# A point charge in a narrow-gap Dirac semiconductor: the wave function at the origin

## Problem

One electron moves in a three-dimensional model semiconductor that contains an impurity of charge $+Ze$ at the origin. Its Hamiltonian is

$$H=v\,\boldsymbol{\alpha}\cdot\mathbf{p}+\beta\Delta+V(r),\qquad V(r)=-\frac{Ze^2}{4\pi\varepsilon_0\varepsilon_r r}\equiv-\frac{g\hbar v}{r},$$

$$\boldsymbol{\alpha}=\begin{pmatrix}0&\boldsymbol{\sigma}\\ \boldsymbol{\sigma}&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Here $\boldsymbol{\sigma}$ denotes the Pauli matrices, $v$ the band velocity, $\varepsilon_r$ the relative permittivity and $g$ the effective coupling. Energies are measured from midgap, so the band edges lie at $\pm\Delta$. The model takes this Hamiltonian, with a point charge and a constant $\varepsilon_r$, to hold at every $r>0$. The coupling is restricted to $0<g<1$. The three material parameters below are assumed, and all numerical results are those of the model.

| Quantity | Value | Status |
|---|---|---|
| Band velocity $v$ | 8.0 × 10⁵ m/s | assumed |
| Band gap $2\Delta$ | 100 meV | assumed |
| Relative permittivity $\varepsilon_r$ | 11 | assumed |
| Charge number $Z$ | 2 | given |
| Probe radius $r_0$ | 1 nm | given |

Use $e^2/4\pi\varepsilon_0$ = 1.440 eV nm and $\hbar$ = 6.582 × 10⁻¹⁶ eV s. Write a stationary state of energy $E$ as

$$\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_{\kappa\mu}\\ i\,Q(r)\,\Omega_{-\kappa\mu}\end{pmatrix},\qquad \int_0^\infty\left(P^2+Q^2\right)dr=1,$$

with real $P$ and $Q$; the normalisation applies to bound states. The spherical spinors $\Omega_{\kappa\mu}$ are normalised on the unit sphere and obey

$$\boldsymbol{\sigma}\cdot\mathbf{L}\,\Omega_{\kappa\mu}=-\hbar(\kappa+1)\,\Omega_{\kappa\mu},\qquad \boldsymbol{\sigma}\cdot\hat{\mathbf{r}}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}.$$

The integer $\kappa=\pm1,\pm2,\dots$ fixes the total angular momentum $j=|\kappa|-\tfrac12$, whose projection is $\mu$. The orbital quantum number of the upper component is $l=\kappa$ for $\kappa>0$ and $l=-\kappa-1$ for $\kappa<0$.

**(a)** Calculate $g$ and the length $\lambda=\hbar v/\Delta$, and derive the radial equations.

**(b)** Find the powers of $r$ with which $P$ and $Q$ can start at the origin, and the limit of $Q/P$ for each. Evaluate them for $\kappa=\pm1$ and $\pm2$.

**(c)** Decide in which channels the probability density of the less singular solution diverges at the origin. Find the condition under which the other solution is square integrable there, and apply it to this impurity.

**(d)** Construct the nodeless bound state with $\kappa=-1$. Calculate its binding energy, its density at $r_0$, the probability of $r<r_0$ and its mean potential energy. Compare the first three with the Schrödinger $1s$ state of the same band-edge mass.

**(e)** For which integer $Z$ in this host, and for which $\varepsilon_r$ at the given $Z$, does square integrability fail to select one solution at the origin? Show that a finite mean potential energy selects one.

## Solution

### (a) Scales and radial equations

The half gap is $\Delta$ = 50 meV, and $\hbar v$ = 0.5266 eV nm. The definition of the coupling gives

$$g=\frac{Z}{\varepsilon_r}\,\frac{e^2/4\pi\varepsilon_0}{\hbar v}=\frac{Z\alpha_{\rm f}}{\varepsilon_r}\,\frac{c}{v},$$

where $\alpha_{\rm f}$ is the fine-structure constant. For $v=c$ and $\varepsilon_r=1$ this reduces to $g=Z\alpha_{\rm f}$. With the data,

$g$ = (2 × 1.440 eV nm)/(11 × 0.5266 eV nm) = **0.497**,

$\lambda$ = (0.5266 eV nm)/(0.0500 eV) = **10.5 nm**.

To separate the angles, use $(\boldsymbol{\sigma}\cdot\mathbf{A})(\boldsymbol{\sigma}\cdot\mathbf{B})=\mathbf{A}\cdot\mathbf{B}+i\boldsymbol{\sigma}\cdot(\mathbf{A}\times\mathbf{B})$ with $\mathbf{A}=\hat{\mathbf{r}}$ and $\mathbf{B}=\mathbf{p}$. Multiplying from the left by $\boldsymbol{\sigma}\cdot\hat{\mathbf{r}}$, whose square is one, gives

$$\boldsymbol{\sigma}\cdot\mathbf{p}=-i\hbar\,(\boldsymbol{\sigma}\cdot\hat{\mathbf{r}})\left(\frac{\partial}{\partial r}-\frac{\boldsymbol{\sigma}\cdot\mathbf{L}}{\hbar r}\right).$$

For a radial function $f(r)$ the two spinor relations then yield

$$\boldsymbol{\sigma}\cdot\mathbf{p}\;\frac{f}{r}\,\Omega_{\kappa\mu}=\frac{i\hbar}{r}\left(\frac{df}{dr}+\frac{\kappa f}{r}\right)\Omega_{-\kappa\mu}.$$

Apply this to both components of $\psi$, with $\kappa\to-\kappa$ for the lower one. The lower and upper rows of $H\psi=E\psi$ become, in that order,

$$\hbar v\left(\frac{dP}{dr}+\frac{\kappa P}{r}\right)=(E-V+\Delta)\,Q,\qquad \hbar v\left(\frac{dQ}{dr}-\frac{\kappa Q}{r}\right)=-(E-V-\Delta)\,P.$$

Introduce the dimensionless variables $x=r/\lambda$ and $w=E/\Delta$, for which $V/\Delta=-g/x$. With a prime for $d/dx$,

$$P'+\frac{\kappa}{x}P=\left(1+w+\frac{g}{x}\right)Q,\qquad Q'-\frac{\kappa}{x}Q=\left(1-w-\frac{g}{x}\right)P.\tag{1}$$

### (b) Exponents and component ratio

The coefficients in (1) have a simple pole at $x=0$ and no other finite singularity. The origin is therefore a regular singular point, and by the Frobenius theorem a power-series solution converges for every $x>0$. Put

$$P=x^s\sum_{k\ge0}p_kx^k,\qquad Q=x^s\sum_{k\ge0}q_kx^k,$$

where $p_0$ and $q_0$ do not both vanish. Comparing the coefficients of $x^{s+k-1}$, with $p_{-1}=q_{-1}=0$, gives

$$\begin{pmatrix}s+k+\kappa&-g\\ g&s+k-\kappa\end{pmatrix}\begin{pmatrix}p_k\\ q_k\end{pmatrix}=\begin{pmatrix}(1+w)\,q_{k-1}\\ (1-w)\,p_{k-1}\end{pmatrix}.\tag{2}$$

For $k=0$ the right side is zero:

$$(s+\kappa)\,p_0=g\,q_0,\qquad (s-\kappa)\,q_0=-g\,p_0.\tag{3}$$

Since $g\ne0$, the vanishing of either leading coefficient would force the other to vanish. Both are thus nonzero, and $P$ and $Q$ start with the same power. The determinant of (3), $s^2-\kappa^2+g^2$, must be zero, so

$$s=\pm\gamma,\qquad \gamma=\sqrt{\kappa^2-g^2}.\tag{4}$$

The exponent $\gamma$ is real and positive because $g<1\le|\kappa|$.

For $k\ge1$ the determinant in (2) equals $(s+k)^2-\gamma^2=k(k+2s)$. With $s=+\gamma$ it is positive, and (2) fixes every further coefficient. This defines the *regular solution*, for which the first equation of (3) gives

$$P,\;Q\propto r^{\gamma},\qquad \frac{Q}{P}\to\rho_\kappa=\frac{\gamma+\kappa}{g}\qquad(r\to0).\tag{5}$$

The second equation of (3) gives $\rho_\kappa=g/(\kappa-\gamma)$, which is the same number because $\kappa^2-\gamma^2=g^2$. The sign of $\rho_\kappa$ belongs to the phase convention $+iQ$ in $\psi$.

With $s=-\gamma$ the determinant vanishes at $k=2\gamma$ if $2\gamma$ is an integer. In that case the solution may acquire a term equal to $\ln x$ times the regular solution, which tends to zero relative to $x^{-\gamma}$. In either case the *second solution* behaves as

$$P,\;Q\propto r^{-\gamma},\qquad \frac{Q}{P}\to\frac{\kappa-\gamma}{g}\qquad(r\to0).\tag{6}$$

Neither $E$ nor $\Delta$ appears in (3), so the exponents and limiting ratios are independent of the energy and the gap. For $g$ = 0.497 the dimensionless results are:

| $\kappa$ | Channel | $\gamma$ | $Q/P$, regular | $Q/P$, second | $2\gamma-2$ |
|---|---|---|---|---|---|
| $-1$ | $s_{1/2}$ | 0.868 | −0.266 | −3.76 | -0.265 |
| $+1$ | $p_{1/2}$ | 0.868 | 3.76 | 0.266 | -0.265 |
| $-2$ | $p_{3/2}$ | 1.937 | −0.126 | −7.92 | 1.874 |
| $+2$ | $d_{3/2}$ | 1.937 | 7.92 | 0.126 | 1.874 |

Equation (5) implies $\rho_\kappa\rho_{-\kappa}=(\gamma^2-\kappa^2)/g^2=-1$. For $\kappa>0$ we have $\rho_\kappa>1/g>1$. Near the origin the lower component of the regular solution is therefore the larger one for $\kappa>0$, and the upper component is the larger one for $\kappa<0$.

### (c) Density and square integrability

The probability density $\psi^\dagger\psi$, averaged over directions, is

$$n(r)=\frac{P^2+Q^2}{4\pi r^2}.$$

For the regular solution, (5) gives

$$n(r)\propto r^{2\gamma-2}\qquad(r\to0).\tag{7}$$

For $|\kappa|=1$ the exponent $\gamma=\sqrt{1-g^2}$ is less than one at every coupling in the range, so **the density diverges in both the $s_{1/2}$ and the $p_{1/2}$ channel**. Here its exponent is -0.265: in the limit of small $r$, each tenfold reduction of the radius multiplies $n$ by $10^{2-2\gamma}$ = 1.84. For $|\kappa|\ge2$ we have $\gamma^2>3$, and the density vanishes at the origin.

The divergence is integrable. The probability inside a small sphere is the integral of $P^2+Q^2\propto r^{2\gamma}$, which goes to zero as $r^{2\gamma+1}$.

For the second solution, $P^2+Q^2\propto r^{-2\gamma}$. Between an inner radius $\delta$ and a fixed small radius $r_1$, the convergence of its norm is decided by

$$\int_\delta^{r_1}r^{-2\gamma}\,dr=\frac{r_1^{\,1-2\gamma}-\delta^{\,1-2\gamma}}{1-2\gamma}\qquad\left(\gamma\ne\tfrac12\right),$$

or by $\ln(r_1/\delta)$ if $\gamma=\tfrac12$. The limit $\delta\to0$ is finite if and only if

$$\gamma<\tfrac12,\qquad\text{that is,}\qquad g^2>\kappa^2-\tfrac14.\tag{8}$$

For $|\kappa|\ge2$ this would require $g^2>15/4$, outside the range of the problem. For $|\kappa|=1$ it requires $g>g_c=\sqrt3/2$ = 0.866.

The present impurity has $g$ = 0.497, below $g_c$. Its second solution with $|\kappa|=1$ has a norm that diverges as $\delta^{1-2\gamma}$, with $1-2\gamma$ = -0.735. Any combination that contains the second solution has the same leading power $r^{-\gamma}$. **The second solution is therefore excluded in every channel**, and each bound state starts as in (5).

### (d) The nodeless state with $\kappa=-1$

In this part $\gamma=\sqrt{1-g^2}$ and $\rho=\rho_{-1}=-(1-\gamma)/g$. Try a solution whose component ratio keeps its limiting value at every radius:

$$P\propto x^\gamma e^{-bx},\qquad Q=\rho P.$$

Substitution in (1) and division by $P$ give

$$\frac{\gamma-1}{x}-b=(1+w)\rho+\frac{g\rho}{x},\qquad \rho\left(\frac{\gamma+1}{x}-b\right)=1-w-\frac{g}{x}.$$

The terms in $1/x$ cancel by (3). The constant terms require

$$-b=(1+w)\rho,\qquad -b\rho=1-w.$$

Eliminating $b$ gives $\rho^2=(1-w)/(1+w)$. From $g^2=(1-\gamma)(1+\gamma)$ we also have $\rho^2=(1-\gamma)/(1+\gamma)$. Hence $w=\gamma$ and $b=-(1+\gamma)\rho=g$. As $b$ is positive, the solution decays and is bound. Its energy, its binding energy below the conduction-band edge and its decay length are

$$E=\gamma\Delta,\qquad E_b=(1-\gamma)\Delta,\qquad a=\frac{\lambda}{g}.\tag{9}$$

Numerically,

$E$ = 0.8676 × 50 meV = 43.4 meV,

$E_b$ = 0.1324 × 50 meV = **6.62 meV**,

$a$ = (10.53 nm)/0.4972 = 21.2 nm.

**Normalisation.** Write $P=C\,(2r/a)^\gamma e^{-r/a}$. With $1+\rho^2=2/(1+\gamma)$ and the substitution $t=2r/a$,

$$1=\frac{2C^2}{1+\gamma}\,\frac a2\int_0^\infty t^{2\gamma}e^{-t}\,dt\quad\Longrightarrow\quad C^2=\frac{1+\gamma}{a\,\Gamma(2\gamma+1)}.$$

Here $\Gamma(2\gamma+1)$ = 1.589, so $C^2$ = 0.0555 nm⁻¹. The functions $P$ and $Q$ thus have the dimension of length to the power $-\tfrac12$, as their normalisation demands.

**Density.** The spinor $\Omega_{-1\mu}$ has $l=0$ and is independent of direction. The spinor $\Omega_{1\mu}$ has the same modulus, since $\boldsymbol{\sigma}\cdot\hat{\mathbf{r}}$ is unitary. The density is therefore isotropic:

$$n(r)=\frac{1}{\pi a^3}\,\frac{2}{\Gamma(2\gamma+1)}\left(\frac{2r}{a}\right)^{2\gamma-2}e^{-2r/a}.\tag{10}$$

It shows the power law (7) explicitly. At the probe radius $t_0=2r_0/a$ = 0.0944, and $1/\pi a^3$ = 3.35 × 10¹⁶ cm⁻³. Equation (10) gives

$n(r_0)$ = **7.16 × 10¹⁶ cm⁻³**.

The probability of finding the electron inside $r_0$ is

$$W=\frac{1}{\Gamma(2\gamma+1)}\int_0^{t_0}t^{2\gamma}e^{-t}\,dt,$$

and this incomplete gamma function has the value $W$ = **3.38 × 10⁻⁴**.

**Mean potential energy.** The same substitution gives

$$\left\langle\frac1r\right\rangle=\frac2a\,\frac{\Gamma(2\gamma)}{\Gamma(2\gamma+1)}=\frac{1}{\gamma a},\qquad \langle V\rangle=-\frac{g\hbar v}{\gamma a}=-\frac{g^2\Delta}{\gamma}.$$

Thus $\langle V\rangle$ = **−14.2 meV**, which is finite although the density diverges. Since $V$ is proportional to $g$, the Hellmann–Feynman theorem for this normalised eigenstate requires $\langle V\rangle=g\,dE/dg$. Differentiating $E=\Delta\sqrt{1-g^2}$ gives $-g^2\Delta/\gamma$, in agreement.

**Comparison with the Schrödinger state.** Expanding the free band energy $\sqrt{\Delta^2+v^2p^2}$ to second order in $p$ gives the band-edge mass $m^*=\Delta/v^2$ = 0.0137 $m_e$. The hydrogenic $1s$ state of this mass in the potential $-g\hbar v/r$ has the Bohr radius $\hbar^2/(m^*g\hbar v)=\lambda/g$, equal to $a$. Its binding energy, density and enclosed probability are

$$E_{b,S}=\tfrac12g^2\Delta,\qquad n_S(r)=\frac{e^{-2r/a}}{\pi a^3},\qquad W_S=\frac12\int_0^{t_0}t^2e^{-t}\,dt.$$

| Quantity | Dirac | Schrödinger | Ratio |
|---|---|---|---|
| Binding energy (meV) | 6.62 | 6.18 | 1.07 |
| Density at $r_0$ (cm⁻³) | 7.16 × 10¹⁶ | 3.05 × 10¹⁶ | 2.35 |
| Probability inside $r_0$ | 3.38 × 10⁻⁴ | 1.31 × 10⁻⁴ | 2.58 |

The density at $r_0$ is raised by a larger factor than the binding energy. The exponentials cancel in the ratio of the densities,

$$\frac{n(r)}{n_S(r)}=\frac{2}{\Gamma(2\gamma+1)}\left(\frac{2r}{a}\right)^{2\gamma-2},$$

which decreases monotonically with $r$ and passes through one at

$$r_\times=\frac a2\left[\frac{2}{\Gamma(2\gamma+1)}\right]^{1/(2-2\gamma)}.$$

The Dirac density exceeds the Schrödinger density at all radii below $r_\times$ = 25.2 nm.

Toward the origin the Dirac density keeps rising along a straight line of slope $2\gamma-2$ = -0.265 on logarithmic axes, while the Schrödinger density levels off at $1/\pi a^3$ = 3.35 × 10¹⁶ cm⁻³. The figure shows both for $g$ = 0.497 and $a$ = 21.2 nm, together with the power law obtained from (10) by dropping the exponential. The two densities differ by a factor of 2.35 at $r_0$ and cross at $r_\times$, where their common factor $e^{-2r/a}$ already dominates the decay.

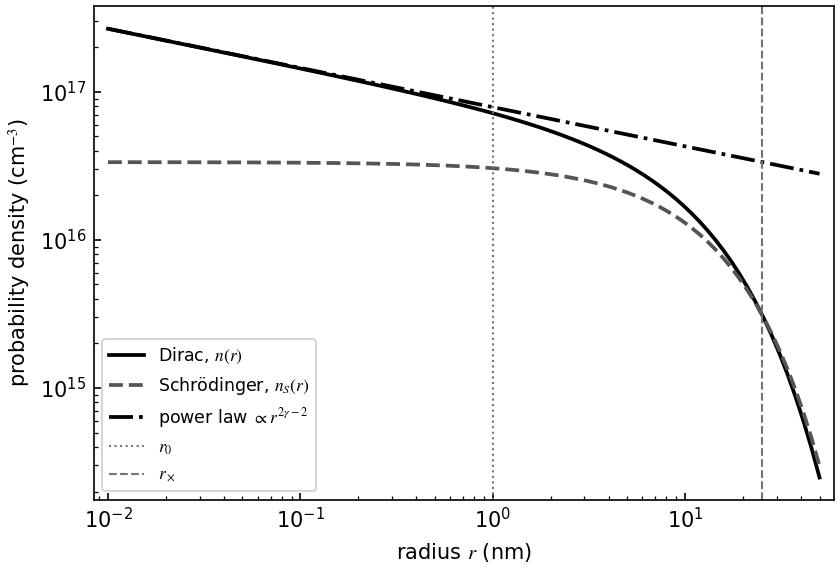

### (e) Stronger coupling

By (8), both solutions with $|\kappa|=1$ are square integrable at the origin when $\sqrt3/2<g<1$. In the given host each unit of charge contributes $g/Z$ = 0.2486, so this window corresponds to charge numbers between 3.48 and 4.02. It contains the single integer **$Z=4$**.

For $Z=3$ one finds $g$ = 0.746 and $\gamma$ = 0.666, which is above $\tfrac12$, so the second solution is still excluded. For $Z=4$ one finds $g$ = 0.994 and $\gamma$ = 0.106, which is below $\tfrac12$.

At fixed $Z$ and $v$ the coupling is proportional to $1/\varepsilon_r$. For $Z$ = 2 the same window therefore corresponds to **permittivities between 5.47 and 6.32**.

Inside the window, square integrability at the origin admits any combination of (5) and (6). Now require in addition that the mean potential energy be finite:

$$\int_0^\infty|V|\left(P^2+Q^2\right)dr=g\hbar v\int_0^\infty\frac{P^2+Q^2}{r}\,dr<\infty.$$

Near the origin the integrand goes as $r^{2\gamma-1}$ for the regular solution, and its integral converges for every $\gamma>0$. For any combination containing the second solution it goes as $r^{-2\gamma-1}$, and its integral diverges for every $\gamma>0$. **The condition selects the regular solution throughout $0<g<1$.**

The state of part (d) meets this condition, so (9) and (10) also apply to $Z=4$. They give a level at $E$ = 5.28 meV above midgap, a binding energy of 44.7 meV, and a density that diverges at the origin with the exponent $2\gamma-2$ = −1.79.